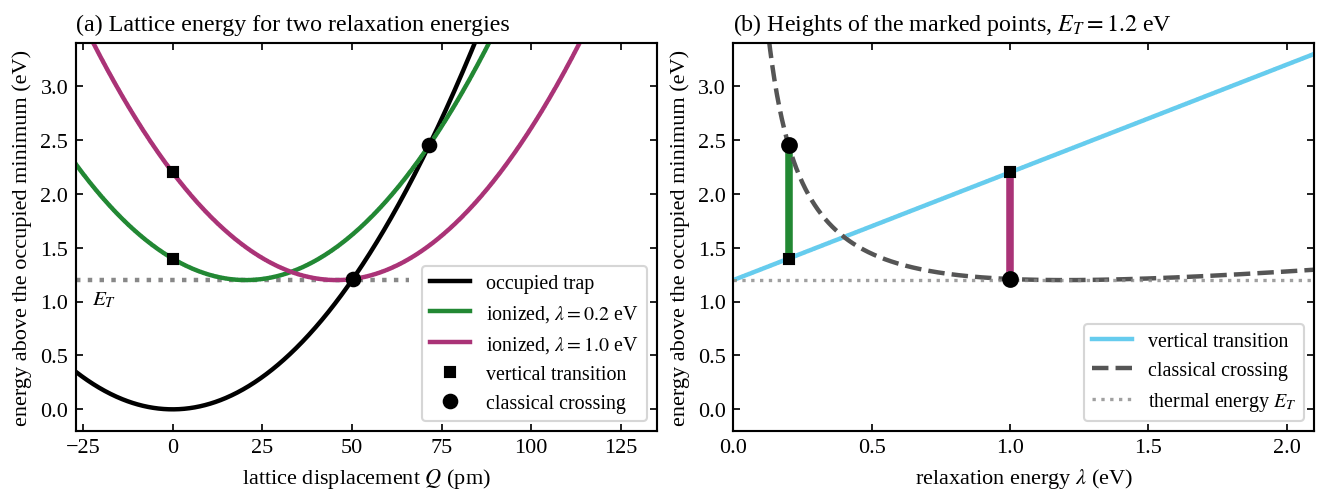

The depth of a trap in an insulator, $E_T$, is the energy between two relaxed states: electron in the trap, and electron at rest at the band edge. Two experiments approach it from different sides. Optical absorption gives the vertical energy (squares), at which the electron leaves while the lattice keeps its old arrangement. Thermal emission gives an Arrhenius slope, which for a classical lattice and a constant prefactor is the height of the crossing (circles). Which reading lies closer to $E_T$?

Panel (a) answers with horizontal distances alone. For each ionized state, the square and the circle lie on the same parabola, whose minimum is at $E_T$. Each reading's error therefore grows as the square of its point's distance from that minimum. On the green curve the minimum is near 20 pm and the circle near 71 pm, so the distances are 20 and 51 pm. The circle's error should be about $(51/20)^2\approx 6.5$ times the square's, which the heights above the dotted line confirm to reading accuracy. Here light is the better probe. Repeat the comparison on the magenta curve and the preference reverses.

The two errors are equal when the points sit symmetrically about the ionized minimum. If that minimum is displaced by $d$, the square is at $Q=0$, so the circle must be at $Q=2d$. Let $\lambda$ be the relaxation energy, the strain released as the lattice moves from $0$ to $d$. At $2d$ the occupied parabola, which has the same stiffness, has risen to $4\lambda$, while the ionized one stands at $E_T+\lambda$. Equating them gives

$$\lambda=\frac{E_T}{3},$$

which is where the solid and dashed curves meet in panel (b). To the left of that point the optical reading is closer; to the right, the thermal one.

The penalties for straying from the favourable side differ. The optical error is $\lambda$ itself and grows steadily. The thermal error,

$$\frac{(E_T-\lambda)^2}{4\lambda},$$

vanishes where the occupied curve passes through the ionized minimum. Around that point it is only quadratic, hence the long, flat floor of the dashed curve. Towards weak coupling it diverges, because two barely displaced parabolas meet only far up their walls.

That steep branch belongs to high temperature. When the phonon energy exceeds $k_BT$, the lattice can tunnel between the curves below their crossing. This lowers the slope towards $E_T$ and extends the thermal method's territory to smaller $\lambda$. The comparison also assumes equal parabolas and emission to the band edge in a weak field. The magenta case uses round values for a deep trap in hafnia, not those of an identified defect.